# The dilute Fermi gas to second order in $k_Fa$

## 1. Premises

1. $N$ fermions of mass $m$ and spin $1/2$ occupy a periodic box of volume $V$ at zero temperature, $N/2$ in each spin state. The limit $V\to\infty$ is taken at fixed total density $n=N/V$, so that $V^{-1}\sum_{\mathbf k}\to\int d^3k/(2\pi)^3$.
2. The particles are hard spheres of diameter $a$: the pair potential is infinite for $r<a$ and zero beyond. The gas is dilute, $k_Fa\ll1$, and all expansions stop at order $a^2$.
3. Through this order the potential may be replaced by a pseudopotential with the same two-body scattering amplitude through order $a^2$.
4. The state is normal. It evolves perturbatively from the filled Fermi sphere, and the perturbed energy, as a functional of the unperturbed occupation numbers, is the energy functional of Landau's Fermi-liquid theory.

Notation:

$$\epsilon_k=\frac{\hbar^2k^2}{2m},\qquad k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.$$

## 2. The pseudopotential

At relative wave number $\kappa$ the radial $s$-wave function outside the core is $\sin\kappa(r-a)$. The phase shift is therefore $\delta_0=-\kappa a$, and the amplitude is

$$\frac{e^{2i\delta_0}-1}{2i\kappa}=-a+i\kappa a^2+O(\kappa^2a^3).$$

For higher partial waves, $\tan\delta_l=j_l(\kappa a)/y_l(\kappa a)=O\big((\kappa a)^{2l+1}\big)$, with $j_l$ and $y_l$ the spherical Bessel functions. Their amplitudes start at order $a^3$ or higher. Through order $a^2$ the amplitude thus equals the zero-range form $-a/(1+i\kappa a)$, with scattering length $a$. Two equal spins have odd $l$ and do not interact at this order.

By premise 3, take a contact interaction between opposite spins:

$$H=\sum_{\mathbf k\sigma}\epsilon_k\,\psi^\dagger_{\mathbf k\sigma}\psi_{\mathbf k\sigma}+\frac{g_0}{V}\sum_{1234}\psi^\dagger_{3\uparrow}\psi^\dagger_{4\downarrow}\psi_{2\downarrow}\psi_{1\uparrow}.\tag{1}$$

Here $1$ stands for $\mathbf k_1$, and so on, with $\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4$. The relative wave vectors $\boldsymbol\kappa=(\mathbf k_1-\mathbf k_2)/2$ and $\mathbf q=(\mathbf k_3-\mathbf k_4)/2$ are cut off at a length $\Lambda$. We expand at fixed $\Lambda$ and then let $\Lambda\to\infty$ in each order.

For reduced mass $m/2$, the two-body $T$ matrix at zero energy is

$$g=\frac{4\pi\hbar^2a}{m}.$$

Its Born series is $g=g_0-g_0^2V^{-1}\sum_{q<\Lambda}m/(\hbar^2q^2)+\dots$, and inversion gives

$$g_0=g+\frac{g^2}{V}\sum_{q<\Lambda}\frac{m}{\hbar^2q^2}+O(g^3).\tag{2}$$

## 3. Energy as a functional of the occupations

Let both spin states have occupations $\nu_{\mathbf k}$. In the ground state $\nu_{\mathbf k}=1$ for $k<k_F$ and $0$ otherwise.

The diagonal element of the interaction is $(g_0/V)(N/2)^2$. An off-diagonal element has modulus $g_0/V$ and moves a pair from occupied states $1,2$ to empty states $3,4$. Rayleigh–Schrödinger theory gives

$$E=2\sum_{\mathbf k}\epsilon_k\nu_{\mathbf k}+\frac{g_0}{V}\sum_{12}\nu_1\nu_2+\frac{g_0^2}{V^2}\sum_{12\mathbf q}\frac{\nu_1\nu_2(1-\nu_3)(1-\nu_4)}{D},$$

$$D=\epsilon_1+\epsilon_2-\epsilon_3-\epsilon_4=\frac{\hbar^2}{m}(\kappa^2-q^2).$$

Throughout, $1/D$ means $D/(D^2+\eta^2)$ with $\eta\to0$ after $V\to\infty$. Singular integrals are thus principal values, and sums may be reordered at finite $\eta$.

Insert (2). The term of order $g^2$ is

$$E_2=\frac{g^2}{V^2}\sum_{12\mathbf q}\nu_1\nu_2\left[\left(\frac1D+\frac{m}{\hbar^2q^2}\right)+\frac{\nu_3\nu_4}{D}-\frac{\nu_3+\nu_4}{D}\right].\tag{3}$$

Take its three parts in turn.

- The round bracket contains the whole cutoff dependence. Its sum over $\mathbf q$ is proportional to
$$\int_0^\Lambda\frac{\kappa^2\,dq}{\kappa^2-q^2}=\frac\kappa2\ln\frac{\Lambda+\kappa}{\Lambda-\kappa},$$
which vanishes as $\Lambda\to\infty$.
- The term $\nu_1\nu_2\nu_3\nu_4/D$ changes sign under $(1,2)\leftrightarrow(3,4)$ and sums to zero.
- The terms in $\nu_3$ and $\nu_4$ are equal, by the relabelling $1\leftrightarrow2$, $3\leftrightarrow4$.

Eliminating $\mathbf k_4=\mathbf k_1+\mathbf k_2-\mathbf k_3$ gives $D=-(\hbar^2/m)(\mathbf k_1-\mathbf k_3)\cdot(\mathbf k_2-\mathbf k_3)$. Hence

$$E=2\sum_{\mathbf k}\epsilon_k\nu_{\mathbf k}+\frac gV\sum_{12}\nu_1\nu_2+\frac{2mg^2}{\hbar^2V^2}\sum_{123}\nu_1\nu_2\nu_3\,K(\mathbf k_1,\mathbf k_2;\mathbf k_3),\tag{4}$$

$$K(\mathbf k_1,\mathbf k_2;\mathbf k_3)=\frac1{(\mathbf k_1-\mathbf k_3)\cdot(\mathbf k_2-\mathbf k_3)}.$$

This functional is free of the cutoff.

## 4. Quasiparticle interaction

Define the quasiparticle energy $\tilde\epsilon_{\mathbf k}$ and the spin-averaged Landau function $f$, symmetric in its arguments, through a variation that is the same for both spins:

$$\delta E=2\sum_{\mathbf k}\tilde\epsilon_{\mathbf k}\,\delta\nu_{\mathbf k}+\frac2V\sum_{\mathbf k\mathbf k'}f(\mathbf k,\mathbf k')\,\delta\nu_{\mathbf k}\,\delta\nu_{\mathbf k'}+\dots$$

A change of the distribution then shifts the quasiparticle energy by

$$\delta\tilde\epsilon_{\mathbf k}=\frac2V\sum_{\mathbf k'}f(\mathbf k,\mathbf k')\,\delta\nu_{\mathbf k'}.\tag{5}$$

In the cubic term of (4), two of the three occupations can be varied in three ways. The remaining one runs over the Fermi sphere:

$$f=\frac g2+\frac{mg^2}{\hbar^2}\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\Big[K(\mathbf k,\mathbf k';\mathbf p)+K(\mathbf k,\mathbf p;\mathbf k')+K(\mathbf k',\mathbf p;\mathbf k)\Big].$$

Put $\mathbf k$ and $\mathbf k'$ on the Fermi surface at an angle $\theta$. The last two terms then have equal integrals, since a reflection interchanges $\mathbf k$ and $\mathbf k'$. With wave vectors measured in units of $k_F$,

$$f=\frac g2+\frac{mg^2k_F}{8\pi^3\hbar^2}(A+2B),\tag{6}$$

$$A=\int_{p<1}\frac{d^3p}{(\mathbf k-\mathbf p)\cdot(\mathbf k'-\mathbf p)},\qquad B=\int_{p<1}\frac{d^3p}{(\mathbf k-\mathbf k')\cdot(\mathbf p-\mathbf k')}.$$

## 5. The two integrals

For $0<\theta<\pi$ write

$$s=\sin\frac\theta2,\qquad c=\cos\frac\theta2,\qquad L=\ln\frac{1+s}{1-s}.$$

Two elementary results are needed. With $z$ the cosine of the polar angle of $\mathbf p$, the angular integral is

$$2\pi\int_{-1}^1\frac{dz}{\alpha\pm\beta z}=\frac{2\pi}{\beta}\ln\left|\frac{\alpha+\beta}{\alpha-\beta}\right|.$$

The radial integral follows by parts, with $(p^2-b^2)/2$ as the antiderivative of $p$:

$$J(b)=\int_0^1p\ln\left|\frac{p+b}{p-b}\right|dp=b+\frac{1-b^2}{2}\ln\left|\frac{1+b}{1-b}\right|.$$

**Integral $B$.** Take the polar axis along $\mathbf k-\mathbf k'$, whose length is $2s$. Since $(\mathbf k-\mathbf k')\cdot\mathbf k'=-2s^2$, the denominator is $2s(s+pz)$. Therefore

$$B=\frac\pi sJ(s)=\pi\left[1+\frac{1-s^2}{2s}L\right].$$

**Integral $A$.** Take the polar axis along $\mathbf k+\mathbf k'$, whose length is $2c$. Since $\mathbf k\cdot\mathbf k'=c^2-s^2$, the denominator is $p^2+c^2-s^2-2pcz$. Integrate over angles and factorise the differences of squares:

$$A=\frac\pi c\int_0^1p\ln\left|\frac{(p+c)^2-s^2}{(p-c)^2-s^2}\right|dp=\frac\pi c\big[J(c+s)+J(c-s)\big].$$

Now use $1-(c\pm s)^2=\mp2cs$, and then $(1\pm s)^2-c^2=\pm2s(1\pm s)$:

$$A=\frac\pi c\left[2c-cs\ln\left|\frac{(1+s)^2-c^2}{(1-s)^2-c^2}\right|\right]=2\pi\left[1-\frac s2L\right].$$

**Sum.** The combination in (6) is

$$A+2B=2\pi w,\qquad w=2+\frac{1-2s^2}{2s}L.$$

Introduce the free density of states per volume at the Fermi energy, for both spins together, and a dimensionless coupling:

$$N_0=\frac{mk_F}{\pi^2\hbar^2},\qquad\lambda=\frac{N_0g}{2}=\frac{2k_Fa}{\pi}.$$

Equation (6) becomes

$$N_0f(\theta)=\lambda+\lambda^2w.\tag{7}$$

## 6. Angular averages

Since $\cos\theta=1-2s^2$, the average over the Fermi surface is $\langle\,\cdot\,\rangle=\int_0^1(\,\cdot\,)\,2s\,ds$. The singularity of $w$ at $s=1$ is logarithmic and hence integrable.

The averages reduce to moments of $L$. Integrate by parts, with $(s^{2j+1}-1)/(2j+1)$ as the antiderivative of $s^{2j}$, so that the boundary terms vanish:

$$M_j=\int_0^1s^{2j}L\,ds=\frac2{2j+1}\int_0^1\frac{1-s^{2j+1}}{1-s^2}\,ds.$$

For $j=0,1,2$ the last integrand is $1/(1+s)$ plus $0$, $s$ and $s+s^3$ respectively. Thus

$$M_0=2\ln2,\qquad M_1=\frac23\ln2+\frac13,\qquad M_2=\frac25\ln2+\frac3{10}.$$

With $\langle1\rangle=1$ and $\langle\cos\theta\rangle=0$,

$$\langle w\rangle=2+M_0-2M_1=\frac23(2+\ln2),\tag{8}$$

$$\langle w\cos\theta\rangle=M_0-4M_1+4M_2=\frac2{15}(7\ln2-1).\tag{9}$$

## 7. Effective mass

Restore the dimensions of the wave vectors. Write $\tilde\epsilon_k=\epsilon_k+U(k)$ and define $m^*$ by

$$\frac{\hbar^2k_F}{m^*}=\left.\frac{d\tilde\epsilon_k}{dk}\right|_{k_F}=\frac{\hbar^2k_F}{m}+U'(k_F).$$

The interaction terms of (4) are unchanged when all wave vectors are shifted by the same $\mathbf Q$ (Galilean invariance). So $U$ is unchanged when $\mathbf k$ and the Fermi sphere are shifted together.

Take a small $\mathbf Q$ parallel to $\mathbf k$. Shifting $\mathbf k$ adds $QU'(k_F)$. Shifting the sphere gives $\delta\nu_{\mathbf k'}=Q\cos\theta\,\delta(k'-k_F)$, which by (5) adds $Q(k_F^2/\pi^2)\langle f\cos\theta\rangle$. The two changes must cancel. Since $k_F^2/\pi^2=N_0\hbar^2k_F/m$,

$$\frac m{m^*}=1-N_0\langle f\cos\theta\rangle.\tag{10}$$

The first-order term of (7) is isotropic and drops out. Insert (9) and invert through order $\lambda^2$ to obtain Galitskii's effective mass:

$$\boxed{\frac{m^*}{m}=1+\frac{8(7\ln2-1)}{15\pi^2}(k_Fa)^2}\tag{11}$$

## 8. Chemical potential and energy

The chemical potential is $\mu=\partial E/\partial N=\tilde\epsilon_{k_F}$. Raising $k_F$ by $dk_F$ moves the point at which $\tilde\epsilon$ is evaluated. It also adds a shell $\delta\nu_{\mathbf k'}=\delta(k'-k_F)\,dk_F$, which acts through (5). Adding both effects and using (10),

$$\frac{d\mu}{dk_F}=\frac{\hbar^2k_F}{m^*}+\frac{k_F^2}{\pi^2}\langle f\rangle=\frac{\hbar^2k_F}{m}\Big[1+N_0\langle f\,(1-\cos\theta)\rangle\Big].$$

The difference of (8) and (9) is $\frac2{15}(11-2\ln2)$, so

$$\frac{d\mu}{dk_F}=\frac{\hbar^2k_F}{m}\left[1+\lambda+\frac2{15}(11-2\ln2)\lambda^2\right].$$

In the ground state the three terms of (4) scale as $Vk_F^5$, $Vk_F^6$ and $Vk_F^7$. Both $\mu$ and $E/V$ therefore vanish at $k_F=0$, which fixes the constants of integration.

Integrate at fixed $a$, remembering that $\lambda\propto k_F$. The three terms acquire the factors $1$, $2/3$ and $1/2$ relative to $E_F$:

$$\boxed{\mu=E_F\left[1+\frac4{3\pi}k_Fa+\frac{4(11-2\ln2)}{15\pi^2}(k_Fa)^2\right]}\tag{12}$$

Finally, $E/V=\int_0^n\mu\,dn'$. Because $n\propto k_F^3$, a term of $\mu$ proportional to $k_F^j$ enters $E/N$ with the factor $3/(3+j)$. For $j=2,3,4$ these factors are $3/5$, $1/2$ and $3/7$. The result is the Huang–Yang energy:

$$\boxed{\frac EN=\frac35E_F\left[1+\frac{10}{9\pi}k_Fa+\frac{4(11-2\ln2)}{21\pi^2}(k_Fa)^2\right]}\tag{13}$$

Its linear term equals $gn/4$, as read directly from (4). Equations (11)–(13) hold through order $(k_Fa)^2$ under premises 1–4.

## 9. Illustration: hard spheres at $na^3=$ 0.001

The total density fixes the expansion parameter, $k_Fa=(3\pi^2na^3)^{1/3}=$ 0.3094. Equations (11)–(13) give the following ratios to the ideal gas at the same density.

| Ratio | Term in $k_Fa$ | Term in $(k_Fa)^2$ | Total through second order |
|---|---|---|---|
| $(E/N)/(\tfrac35E_F)$ | 0.1094 | 0.0178 | 1.1272 |
| $\mu/E_F$ | 0.1313 | 0.0249 | 1.1562 |
| $m^*/m$ | 0 | 0.0199 | 1.0199 |

To this order the hard cores raise the energy by 12.7 %, the chemical potential by 15.6 % and the effective mass by 2.0 %. In the energy, the second-order term is 0.16 times the first-order term. In the effective mass, the second-order term is the whole shift.

The parameter $k_Fa$ is varied in the plot, which shows the three ratios from (11)–(13) and marks the tabulated case, $k_Fa=$ 0.3094. The energy and the chemical potential rise linearly at first and then bend above their first-order lines, while the effective mass starts with zero slope and stays much closer to its ideal value. The curves omit terms of order $(k_Fa)^3$, which matter increasingly toward the right.

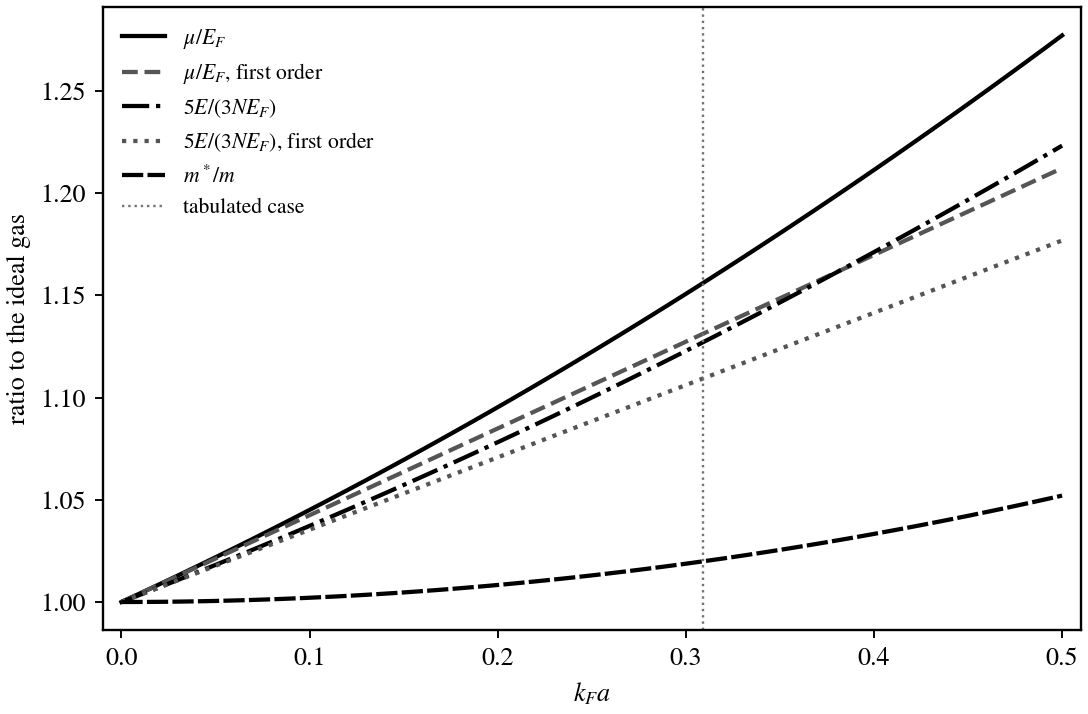

